\section*{Phosphorus yield of neutron transmutation doping}

\textbf{Student.} The yield formula I have is a product of four factors: silicon atom density, atom fraction of $^{30}$Si, capture cross section and neutron fluence. Why is a plain product enough? The target is consumed, the product of the capture is radioactive, and my float-zone crystal is nearly all $^{28}$Si.

\textbf{Lecturer.} Each of your three points will become a term or a bound. The reactions are
\begin{equation}
{}^{30}\mathrm{Si}+n\rightarrow{}^{31}\mathrm{Si}+\gamma,\qquad
{}^{31}\mathrm{Si}\rightarrow{}^{31}\mathrm{P}+e^-+\bar\nu_e ,
\label{reaction}
\end{equation}
and the statement to derive is
\begin{equation}
N_P\simeq N_{Si}\,f_{30}\,\sigma_{30}\,\Phi .
\label{claim}
\end{equation}
Here $N_P$ is the added phosphorus concentration after the $^{31}$Si has decayed, $N_{Si}$ is the number of silicon atoms per volume before irradiation, $f_{30}$ is the atom fraction of $^{30}$Si, $\sigma_{30}$ is its capture cross section, and $\Phi$ is the neutron fluence.

\textbf{Student.} Which premises go in?

\textbf{Lecturer.} Four.

\begin{enumerate}
\item The crystal starts with the stable isotopes $^{28}$Si, $^{29}$Si and $^{30}$Si in atom fractions $f_{28}+f_{29}+f_{30}=1$, and with no $^{31}$Si. Its volume is fixed, and atoms stay in the volume element where they started.
\item Neutrons change the nuclei by radiative capture on these three isotopes. Capture on $^{31}$Si and $^{31}$P is left out of the model, as are all other nuclear reactions.
\item The nuclei are treated as at rest. For neutron speeds $v$ in the spectrum, the capture cross section of isotope $j$ is $\sigma_j(v)=\sigma_j v_0/v$, where $v_0$ is a fixed reference speed.
\item Each $^{31}$Si nucleus decays to stable $^{31}$P with decay constant $\lambda$.
\end{enumerate}

All concentrations are mean values, so rate equations apply to them.

\textbf{Student.} Your third premise gives a cross section that changes with speed. How can one number $\sigma_{30}$ stand in the result?

\textbf{Lecturer.} Let $n(v,t)\,dv$ be the number of neutrons per volume with speeds between $v$ and $v+dv$. A nucleus of isotope $j$ captures at the rate
\begin{equation}
r_j=\int_0^\infty \sigma_j(v)\,v\,n(v,t)\,dv
=\sigma_j v_0\int_0^\infty n(v,t)\,dv .
\label{rate}
\end{equation}
The factor $v$ from the neutron current cancels the $1/v$ of the cross section. What remains is the total neutron density $n_{tot}(t)$, whatever the shape of the spectrum. I therefore define the flux and the fluence by
\begin{equation}
\varphi(t)=v_0\,n_{tot}(t),\qquad \Phi(t)=\int_0^t\varphi(t')\,dt' ,
\label{fluence}
\end{equation}
and obtain $r_j=\sigma_j\varphi$. The constant $\sigma_j$ is the cross section at speed $v_0$.

\textbf{Student.} Suppose my irradiation record gives the true flux, the integral of $v\,n(v)$. May I insert its time integral for $\Phi$?

\textbf{Lecturer.} Then the cross section has to change with it. Take a Maxwell distribution whose most probable speed is $v_0$. With $x=v/v_0$, its normalised density is $4x^2e^{-x^2}/\sqrt\pi$, so the true flux is
\begin{equation}
\psi=n_{tot}v_0\,\frac{4}{\sqrt\pi}\int_0^\infty x^3e^{-x^2}\,dx
=\frac{2}{\sqrt\pi}\,\varphi .
\label{trueflux}
\end{equation}
The integral equals $1/2$, which gives the prefactor. The capture rate per nucleus is a physical quantity and must not depend on the convention. Hence the cross section that belongs to $\psi$ is
\begin{equation}
\bar\sigma_j=\frac{r_j}{\psi}=\frac{\sqrt\pi}{2}\,\sigma_j ,
\label{average}
\end{equation}
and $\bar\sigma_j\psi=\sigma_j\varphi$. Combining $\sigma_j$ with $\psi$ would overstate the yield by the factor $2/\sqrt\pi$. From here on I use the pair $\sigma_j$ and $\varphi$.

\textbf{Student.} Neutrons are absorbed on their way into the crystal. Where does that enter?

\textbf{Lecturer.} In $\Phi$. Equation (\ref{rate}) holds at one point, with the neutron density at that point. Absorption in the outer layers lowers the local density inside, so it lowers the local $\Phi$. The derivation below is carried out for one volume element, and the position enters as a label.

\textbf{Student.} Then let us count. What happens to the isotopes?

\textbf{Lecturer.} Let $N_{28}$, $N_{29}$ and $N_{30}$ be their concentrations. A capture raises the mass number by one. Let $C$ be the number of captures on $^{30}$Si per volume since the start. Each isotope loses nuclei at the rate $\sigma_j\varphi N_j$ and gains those lost by its lighter neighbour. Since $d\Phi=\varphi\,dt$, the flux divides out:
\begin{align}
\frac{dN_{28}}{d\Phi}&=-\sigma_{28}N_{28}, \label{n28}\\
\frac{dN_{29}}{d\Phi}&=\sigma_{28}N_{28}-\sigma_{29}N_{29}, \label{n29}\\
\frac{dN_{30}}{d\Phi}&=\sigma_{29}N_{29}-\sigma_{30}N_{30}, \label{n30}\\
\frac{dC}{d\Phi}&=\sigma_{30}N_{30}. \label{captures}
\end{align}
The initial values are $N_j(0)=N_{Si}f_j$ and $C(0)=0$. Time has disappeared from these equations, so $C$ depends on the fluence and not on how the flux was spread over time.

\textbf{Student.} But $C$ counts captures. I asked for phosphorus.

\textbf{Lecturer.} Let $B$ be the concentration of $^{31}$Si and $P$ that of added $^{31}$P. In time,
\begin{equation}
\frac{dB}{dt}=\sigma_{30}\varphi N_{30}-\lambda B,\qquad
\frac{dP}{dt}=\lambda B .
\label{decay}
\end{equation}
Add the two equations. The decay terms cancel, and the sum grows at the rate $\sigma_{30}\varphi N_{30}=dC/dt$. All three quantities start at zero, so
\begin{equation}
B(t)+P(t)=C(t)
\label{balance}
\end{equation}
at every time. Once the irradiation stops at time $t_i$, $C$ stays constant and $B$ falls as $e^{-\lambda(t-t_i)}$. Therefore $P$ tends to $C$, and
\begin{equation}
N_P=C(\Phi).
\label{npc}
\end{equation}
The decay constant sets the waiting time and drops out of the final yield.

\textbf{Student.} Now the consumption of the target. You cannot hold $N_{30}$ at its initial value while captures remove it.

\textbf{Lecturer.} I bound it from below. Multiply (\ref{n30}) by $e^{\sigma_{30}\Phi}$ and move the loss term to the left:
\begin{equation}
\frac{d}{d\Phi}\left(e^{\sigma_{30}\Phi}N_{30}\right)
=e^{\sigma_{30}\Phi}\sigma_{29}N_{29}\ge 0 .
\label{factor}
\end{equation}
The right side is not negative because concentrations are not negative. So the bracket is at least its initial value, and $N_{30}\ge N_{Si}f_{30}e^{-\sigma_{30}\Phi}$. Integrating (\ref{captures}) with this bound gives
\begin{equation}
C\ge N_{Si}f_{30}\left(1-e^{-\sigma_{30}\Phi}\right).
\label{lower}
\end{equation}
This is the yield with depletion and without any new $^{30}$Si.

\textbf{Student.} That is an exponential, not a product.

\textbf{Lecturer.} For $y\ge0$ we have $e^{-y}\ge 1-y$. Integrating from $0$ to $x$ gives
\begin{equation}
1-e^{-x}\ge x-\frac{x^2}{2}.
\label{expbound}
\end{equation}
With $x=\sigma_{30}\Phi$, (\ref{lower}) becomes
\begin{equation}
C\ge N_{Si}f_{30}\sigma_{30}\Phi\left(1-\frac{\sigma_{30}\Phi}{2}\right).
\label{lower2}
\end{equation}
The factor $1/2$ has a plain origin: without new $^{30}$Si, the depleted fraction grows to first order linearly with the fluence, from zero to $\sigma_{30}\Phi$, so its mean over the fluence is half the final value.

\textbf{Student.} My crystal is special on the other side. There is so little $^{30}$Si in it that captures on $^{28}$Si and $^{29}$Si could make more. Is small $\sigma_{30}\Phi$ then a sufficient condition?

\textbf{Lecturer.} It is not, but an upper bound gives a second condition, and the two together are sufficient. From (\ref{n28}), $N_{28}\le N_{Si}f_{28}$. Dropping the loss term in (\ref{n29}) can only raise the growth of $N_{29}$, so
\begin{equation}
N_{29}\le N_{Si}\left(f_{29}+f_{28}\sigma_{28}\Phi\right).
\label{up29}
\end{equation}
Insert this in (\ref{n30}), drop the loss term there too, and integrate:
\begin{equation}
N_{30}\le N_{Si}\left(f_{30}+f_{29}\sigma_{29}\Phi
+\frac{f_{28}\sigma_{28}\sigma_{29}\Phi^2}{2}\right).
\label{up30}
\end{equation}
One more integration, now of (\ref{captures}), gives
\begin{equation}
C\le N_{Si}\sigma_{30}\left(f_{30}\Phi+\frac{f_{29}\sigma_{29}\Phi^2}{2}
+\frac{f_{28}\sigma_{28}\sigma_{29}\Phi^3}{6}\right).
\label{upper}
\end{equation}
The three terms count phosphorus that needs one, two and three captures. A nucleus that starts as $^{28}$Si needs three, which is why its term carries $\Phi^3$.

\textbf{Student.} How do I read off the error of the product formula?

\textbf{Lecturer.} Divide both bounds by $N_{Si}f_{30}\sigma_{30}\Phi$, with $f_{30}>0$ and $\Phi>0$:
\begin{equation}
1-\delta_-\;\le\;\frac{N_P}{N_{Si}f_{30}\sigma_{30}\Phi}\;\le\;1+\delta_+ ,
\label{window}
\end{equation}
\begin{equation}
\delta_-=\frac{\sigma_{30}\Phi}{2},\qquad
\delta_+=\frac{f_{29}\sigma_{29}\Phi}{2f_{30}}
+\frac{f_{28}\sigma_{28}\sigma_{29}\Phi^2}{6f_{30}} .
\label{deltas}
\end{equation}
For a fixed composition both $\delta_-$ and $\delta_+$ vanish as $\Phi\to0$, so the ratio tends to one. That proves (\ref{claim}) as the leading term. Small burnup means that both quantities are small compared with one. The first measures loss of $^{30}$Si, the second its replenishment. Enrichment in $^{28}$Si puts a small $f_{30}$ in the denominators of $\delta_+$ and leaves $\delta_-$ unchanged.

\textbf{Student.} Suppose I enrich further and want the same phosphorus concentration. I would irradiate longer, which makes $\Phi$ grow as well.

\textbf{Lecturer.} To leading order the required fluence is
\begin{equation}
\Phi=\frac{N_P}{N_{Si}f_{30}\sigma_{30}} .
\label{needed}
\end{equation}
Put it into $\delta_+$:
\begin{equation}
\delta_+=\frac{f_{29}\sigma_{29}N_P}{2N_{Si}\sigma_{30}f_{30}^2}
+\frac{f_{28}\sigma_{28}\sigma_{29}N_P^2}{6N_{Si}^2\sigma_{30}^2f_{30}^3} .
\label{target}
\end{equation}
At fixed target and fixed $f_{29}$, halving $f_{30}$ doubles the fluence and multiplies the first term by four. The second term grows by a factor of eight, apart from the slight change of $f_{28}$.

\textbf{Student.} And with no $^{30}$Si at all? The product formula then gives zero.

\textbf{Lecturer.} In that case (\ref{window}) cannot be used, because we would have divided by zero. Equation (\ref{upper}) still holds. With $f_{29}=f_{30}=0$ it leaves $N_P\le N_{Si}\sigma_{28}\sigma_{29}\sigma_{30}\Phi^3/6$, so the yield begins at third order in the fluence. By (\ref{window}), the linear law is assured if the residual $^{30}$Si fraction is large enough to keep $\delta_+$ small and $\delta_-$ is small too.

\textbf{Student.} You let the crystal wait forever in (\ref{npc}). What do I have after a finite wait $t_w$?

\textbf{Lecturer.} For any flux history, (\ref{balance}) and $P\ge0$ give $B(t_i)\le C$. After the wait,
\begin{equation}
\frac{B(t_i+t_w)}{C}\le e^{-\lambda t_w}.
\label{waitbound}
\end{equation}
For a constant flux you can do better. To leading order in the burnup, $^{31}$Si is made at the constant rate $g=N_{Si}f_{30}\sigma_{30}\varphi$. A nucleus made at time $t'$ survives to $t_i$ with probability $e^{-\lambda(t_i-t')}$, so
\begin{equation}
B(t_i)=g\int_0^{t_i}e^{-\lambda(t_i-t')}\,dt'
=\frac{g}{\lambda}\left(1-e^{-\lambda t_i}\right).
\label{activity}
\end{equation}
To the same order $C=g\,t_i$. The share of captures that has not yet become phosphorus is
\begin{equation}
u=\frac{B(t_i+t_w)}{C}
=\frac{1-e^{-\lambda t_i}}{\lambda t_i}\,e^{-\lambda t_w},
\qquad \lambda=\frac{\ln2}{t_{1/2}},
\label{undecayed}
\end{equation}
where $t_{1/2}$ is the half-life. The phosphorus present at that moment is $(1-u)\,C$. Since $1-e^{-y}\le y$, the first factor in $u$ is at most one, in agreement with (\ref{waitbound}).

\textbf{Student.} A float-zone crystal has a segregation profile when a dopant is added to the melt. Why is there no segregation coefficient in your result?

\textbf{Lecturer.} Because the phosphorus in (\ref{reaction}) is made in the solid, after growth, and by the first premise it stays where it is made. At position $\mathbf r$,
\begin{equation}
N_P(\mathbf r)=N_{Si}\,f_{30}(\mathbf r)\,\sigma_{30}\,\Phi(\mathbf r)
\label{local}
\end{equation}
to leading order. If $f_{30}$ is uniform, the added phosphorus has the same relative variation as the fluence. Phosphorus that entered during growth keeps its own profile and adds to (\ref{local}), since the model has no capture on $^{31}$P.

\textbf{Student.} The supplier could quote the residual $^{30}$Si by mass. Does that alter $f_{30}$?

\textbf{Lecturer.} It does. The rate equations count nuclei. From mass fractions $w_j$ and atomic masses $m_j$ you form
\begin{equation}
f_{30}=\frac{w_{30}/m_{30}}{w_{28}/m_{28}+w_{29}/m_{29}+w_{30}/m_{30}} .
\label{massfraction}
\end{equation}
In the illustration the residual fraction is an atom fraction, so no conversion is needed.

\textbf{Student.} Then give me numbers for such a crystal.

\textbf{Lecturer.} Take a model silicon-28 crystal with 0.01 percent residual $^{30}$Si. I assume an atom density $N_{Si}$ of 5 × 10²² cm$^{-3}$ and a capture cross section $\sigma_{30}$ of 1.1 × 10⁻²⁵ cm$^2$. The yield per unit fluence is
\begin{equation}
K=\frac{N_P}{\Phi}=N_{Si}f_{30}\sigma_{30},
\label{coefficient}
\end{equation}
which comes to 5.50 × 10⁻⁷ phosphorus atoms per cm$^3$ for each neutron per cm$^2$.

\textbf{Student.} How does that compare with unenriched silicon?

\textbf{Lecturer.} Model its composition by an assumed $^{30}$Si fraction of 3.1 percent and keep the other two factors. Then $K$ is 1.7 × 10⁻⁴ in the same units. The ratio of the two coefficients is the ratio of the $^{30}$Si fractions, 310. For equal phosphorus, the enriched crystal needs a fluence larger by this factor.

\textbf{Student.} And for an actual irradiation?

\textbf{Lecturer.} Let the flux $\varphi$ be 10¹³ cm$^{-2}$\,s$^{-1}$, held constant for 100 h. The fluence is 3.60 × 10¹⁸ cm$^{-2}$, and (\ref{claim}) gives
\begin{center}
$N_P$ = 1.98 × 10¹² cm$^{-3}$.
\end{center}

\textbf{Student.} I want the check for my enriched crystal, including the feed from the lighter isotopes.

\textbf{Lecturer.} That takes three more assumed parameters: a $^{29}$Si fraction of 0.1 percent, and cross sections of 2 × 10⁻²⁵ cm$^2$ for $^{28}$Si and 10⁻²⁵ cm$^2$ for $^{29}$Si. Equation (\ref{deltas}) gives $\delta_-$ = 2.0 × 10⁻⁷ and $\delta_+$ = 1.8 × 10⁻⁶. The replenishment bound is the larger of the two, and both are far below one. The product formula therefore holds for this model crystal at this fluence.

The plot below shows where it fails: it gives $N_P$ against $\Phi$ at much higher fluences, with the $^{30}$Si fraction held at 0.01 percent, the $^{29}$Si fraction at 0.1 percent and the same cross sections. At the left edge the solution of the full rate equations nearly coincides with the product formula, and then it rises far above it as captures on the lighter isotopes supply new $^{30}$Si. It follows the upper bound (\ref{upper}) at first and falls below it at the highest fluences, where the loss terms dropped from the bound matter.

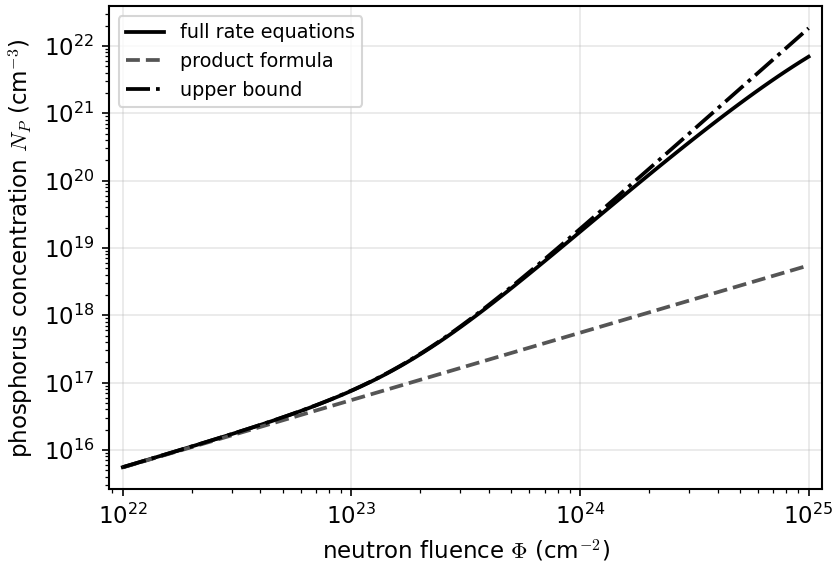

\textbf{Student.} If I collect the crystal 24 h after the end of the irradiation, is the phosphorus there?

\textbf{Lecturer.} With an assumed half-life of 2.5 h for $^{31}$Si, (\ref{undecayed}) gives an undecayed share $u$ of 4.6 × 10⁻⁵. That is 9.2 × 10⁷ cm$^{-3}$ of $^{31}$Si still to decay, and the rest of the 1.98 × 10¹² cm$^{-3}$ is already phosphorus.